# Quarter-wave antireflection coatings

A lossless layer of index $n_1$ and thickness $d_1=\lambda_0/(4n_1)$ lies between an incident medium of index $n_0$ and a substrate of index $n_s$. At normal incidence and at the design wavelength $\lambda_0$ its reflectance is

$$R=\left(\frac{n_0n_s-n_1^2}{n_0n_s+n_1^2}\right)^2 .$$

It vanishes for $n_1=\sqrt{n_0n_s}$. With that index, a shift $\Delta\lambda$ from the design wavelength gives, to leading order,

$$R\simeq\frac{(n_s-n_0)^2}{4n_0n_s}\left(\frac{\pi\,\Delta\lambda}{2\lambda_0}\right)^2 .$$

Two quarter-wave layers, with $n_1$ next to the incident medium and $n_2$ next to the substrate, give $R=0$ at $\lambda_0$ when

$$\frac{n_2}{n_1}=\sqrt{\frac{n_s}{n_0}} .$$

This page derives all of these statements twice: first from the characteristic matrix, then by adding partial waves.

## Premises and conventions

- Light is a monochromatic plane wave at normal incidence, travelling along $+z$. Fields vary as $e^{-i\omega t}$, so a forward wave in a medium of index $n$ is $e^{ink_0z}$, with $k_0=\omega/c=2\pi/\lambda$ and $\lambda$ the vacuum wavelength.
- All media are linear, isotropic, homogeneous and non-magnetic, with real positive indices that do not depend on wavelength.
- Interfaces are flat and parallel. The substrate is semi-infinite, so no wave returns from its depth.
- The reflection amplitude $r$ is the ratio of reflected to incident electric field at the top interface, and $R=|r|^2$.
- The phase thickness of layer $j$ is $\delta_j=n_jk_0d_j$. A quarter-wave layer has $\delta_j=\pi/2$ at $\lambda_0$. For a single layer the index on $\delta$ is dropped.

## Route 1: the characteristic matrix

### The matrix of one layer

Let $E$ be the electric field along $x$ and $G=cB_y$ the scaled magnetic field. Maxwell's equations become

$$\frac{dE}{dz}=ik_0G,\qquad \frac{dG}{dz}=ik_0n^2E .$$

Their general solution is a forward and a backward wave:

$$E=A\,e^{ink_0z}+B\,e^{-ink_0z},\qquad G=n\left(A\,e^{ink_0z}-B\,e^{-ink_0z}\right).$$

Eliminating $A$ and $B$ expresses the fields at the top of the layer through those at its bottom:

$$\begin{pmatrix}E(0)\\G(0)\end{pmatrix}=M\begin{pmatrix}E(d)\\G(d)\end{pmatrix},\qquad
M=\begin{pmatrix}\cos\delta&-\dfrac{i}{n}\sin\delta\\-in\sin\delta&\cos\delta\end{pmatrix}.$$

Both $E$ and $G$ are tangential and continuous across each interface. The matrices of successive layers therefore multiply, in order from top to bottom.

### Reflection from one layer

The substrate carries a forward wave alone, so $G=n_sE$ there. Scale the fields so that $E=1$ at the substrate surface. At the top interface,

$$E=\cos\delta-i\frac{n_s}{n_1}\sin\delta,\qquad G=n_s\cos\delta-in_1\sin\delta .$$

In the incident medium the fields at this interface are proportional to $1+r$ and $n_0(1-r)$. Hence

$$r=\frac{n_0E-G}{n_0E+G},$$

and, since the indices are real,

$$R=\frac{(n_0-n_s)^2\cos^2\delta+\left(\dfrac{n_0n_s}{n_1}-n_1\right)^2\sin^2\delta}{(n_0+n_s)^2\cos^2\delta+\left(\dfrac{n_0n_s}{n_1}+n_1\right)^2\sin^2\delta}.$$

Setting $\delta=\pi/2$ removes the cosines and leaves the quarter-wave formula. Its denominator is positive, so $R=0$ requires $n_1^2=n_0n_s$.

The field ratio explains this condition. At $\delta=\pi/2$ the layer changes $G/E$ from $n_s$ at its bottom to $n_1^2/n_s$ at its top. Reflection vanishes when this ratio equals $n_0$, the value for a forward wave in the incident medium.

### Detuning from the null

Insert $n_1^2=n_0n_s$ and define

$$F=\frac{(n_s-n_0)^2}{4n_0n_s}.$$

With $(n_0+n_s)^2=(n_s-n_0)^2+4n_0n_s$, the reflectance becomes

$$R=\frac{F\cos^2\delta}{1+F\cos^2\delta}.$$

Write $\lambda=\lambda_0(1+x)$, where $x=\Delta\lambda/\lambda_0$. Then

$$\delta=\frac{\pi}{2(1+x)},\qquad \cos\delta=\sin\frac{\pi x}{2(1+x)}=\frac{\pi x}{2}+O(x^2).$$

Therefore $R=F(\pi x/2)^2+O(x^3)$, which is the stated detuning law.

### Two layers

At $\lambda_0$ the product of the two quarter-wave matrices is diagonal:

$$M_1M_2=-\begin{pmatrix}n_2/n_1&0\\0&n_1/n_2\end{pmatrix}.$$

Acting on the substrate fields $(1,n_s)$, it gives $E=-n_2/n_1$ and $G=-n_1n_s/n_2$. Thus

$$r=\frac{n_0n_2^2-n_1^2n_s}{n_0n_2^2+n_1^2n_s},$$

which vanishes for $n_2/n_1=\sqrt{n_s/n_0}$.

## Route 2: the sum of partial waves

### Summing the reflections

For light in medium $a$ meeting medium $b$, Fresnel's formulas at normal incidence are

$$r_{ab}=\frac{n_a-n_b}{n_a+n_b},\qquad t_{ab}=\frac{2n_a}{n_a+n_b}.$$

The first reflected wave has amplitude $r_{01}$. The second enters the layer, reflects at the substrate and leaves, with amplitude $t_{01}t_{10}r_{1s}e^{2i\delta}$. Each further round trip multiplies the amplitude by $r_{10}r_{1s}e^{2i\delta}$. The total is

$$r=r_{01}+t_{01}t_{10}r_{1s}e^{2i\delta}\sum_{m=0}^{\infty}\left(r_{10}r_{1s}e^{2i\delta}\right)^m .$$

Positive indices make $|r_{10}r_{1s}|<1$, so the geometric series converges. Using $r_{10}=-r_{01}$ and $t_{01}t_{10}=1-r_{01}^2$,

$$r=\frac{r_{01}+r_{1s}e^{2i\delta}}{1+r_{01}r_{1s}e^{2i\delta}} .$$

### The quarter-wave layer

At $\delta=\pi/2$ the propagation phase factor is $e^{2i\delta}=-1$. Each Fresnel amplitude can be written as

$$r_{ab}=\tanh\left(\tfrac12\ln\frac{n_a}{n_b}\right).$$

The subtraction formula for the hyperbolic tangent then gives

$$r=\frac{r_{01}-r_{1s}}{1-r_{01}r_{1s}}
=\tanh\left(\tfrac12\ln\frac{n_0n_s}{n_1^2}\right)
=\frac{n_0n_s-n_1^2}{n_0n_s+n_1^2}.$$

Squaring gives $R$. The null occurs when $r_{01}=r_{1s}$, which is the condition $n_1^2=n_0n_s$.

### Detuning from the null

Let $\rho=r_{01}=r_{1s}$ and $\delta=\pi/2+\varepsilon$. Then $e^{2i\delta}=-e^{2i\varepsilon}$, and

$$r=\rho\,\frac{1-e^{2i\varepsilon}}{1-\rho^2e^{2i\varepsilon}}
=-\frac{2i\rho}{1-\rho^2}\,\varepsilon+O(\varepsilon^2).$$

Substituting $\rho=(n_0-n_1)/(n_0+n_1)$ and $n_1^2=n_0n_s$,

$$\frac{2\rho}{1-\rho^2}=\frac{n_0^2-n_1^2}{2n_0n_1}=\frac{n_0-n_s}{2n_1}.$$

Its square is $F$. Since $\delta$ is proportional to $1/\lambda$, the phase error is $\varepsilon=-\pi\Delta\lambda/(2\lambda_0)$ to first order, and the detuning law follows.

### Two layers

Seen from medium 1, the lower layer and the substrate form a single-layer coating. The result above, with $n_0\to n_1$ and $n_1\to n_2$, gives its reflection amplitude:

$$r_L=\tanh\left(\tfrac12\ln\frac{n_1n_s}{n_2^2}\right).$$

By linearity, each wave reaching the bottom of layer 1 returns multiplied by $r_L$. The partial-wave sum therefore holds with $r_{1s}$ replaced by $r_L$, and it converges because $|r_L|<1$. At $\delta_1=\pi/2$,

$$r=\frac{r_{01}-r_L}{1-r_{01}r_L}
=\tanh\left(\tfrac12\ln\frac{n_0n_2^2}{n_1^2n_s}\right).$$

This vanishes when the argument of the logarithm is 1, so $n_2/n_1=\sqrt{n_s/n_0}$.

## Worked example: a model solar cell

Take a model of a SiN$_x$-coated Si solar cell with design wavelength 600 nm. The assumed indices are $n_0=$ 1.0 for the incident medium, $n_s=$ 3.9 for the substrate and $n_1=$ 2.0 for the single coating. For the two-layer design, the assumed index of the top layer is 1.5; the null condition then fixes the lower layer at $n_2=$ 2.96.

| Model surface | Thickness (nm), top to bottom | $R$ at $\lambda_0$ (%) |
|---|---:|---:|
| Bare substrate | none | 35.0 |
| Single layer, assumed index | 75 | 0.0160 |
| Single layer, $n_1=\sqrt{n_0n_s}$ | 76.0 | 0 |
| Two layers at the null | 100, 50.6 | 0 |
| The same two layers, reversed | 50.6, 100 | 76.8 |

The single-layer null needs an index of 1.975. For that layer, a shift of 30 nm to longer wavelength gives $R=$ 0.333 % from the leading term and 0.300 % from the full expression in $\cos^2\delta$.

The plot below shows both expressions against $\Delta\lambda$ for this null layer, with $\lambda_0=$ 600 nm, $n_0=$ 1.0, $n_s=$ 3.9 and $n_1=$ 1.975 held fixed. The two curves touch zero together at the design wavelength. Away from it the leading term is symmetric, while the full reflectance rises faster towards shorter wavelengths and more slowly towards longer ones.

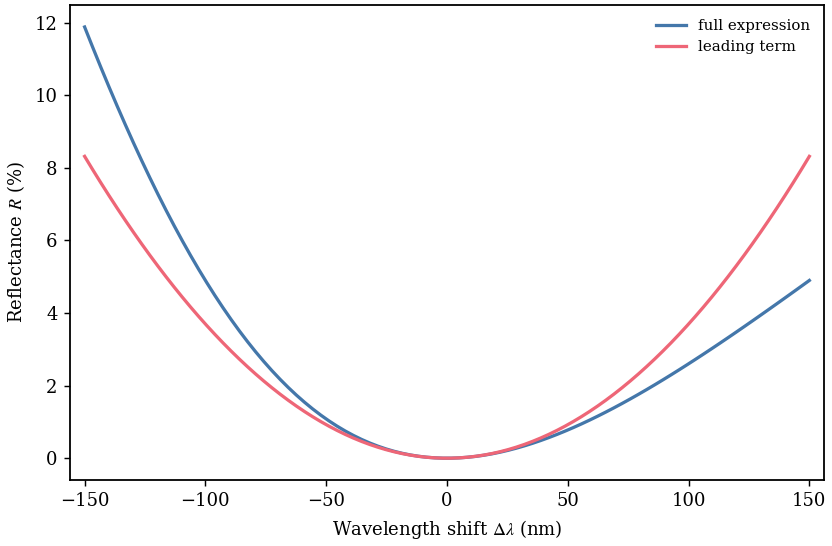

The last row shows why the layer order matters. Exchanging the two indices of a null design gives

$$r=\frac{n_0^2-n_s^2}{n_0^2+n_s^2},$$

and in this model the reversed coating reflects more than the bare substrate.

## What each route assumes

Both routes use the premises listed at the start. The quarter-wave formula and the two null conditions need the indices at $\lambda_0$. The detuning law also uses their independence of wavelength, because it takes $\delta\propto1/\lambda$ and keeps $n_1^2=n_0n_s$ away from $\lambda_0$.

**Route 1** assumes Maxwell's equations in each layer, continuity of the tangential fields at each interface, and a purely forward wave in the substrate. It solves for the total steady-state field, so it needs no infinite series.

**Route 2** assumes Fresnel's formulas at each interface and coherent addition of all partial waves. Its series requires a round-trip factor of magnitude below 1, which the positive indices guarantee. The two-layer step also uses linearity to replace the lower stack by one reflection amplitude.

The routes share electromagnetic boundary conditions: Route 1 applies them to the total field, while Route 2 takes them in through Fresnel's formulas.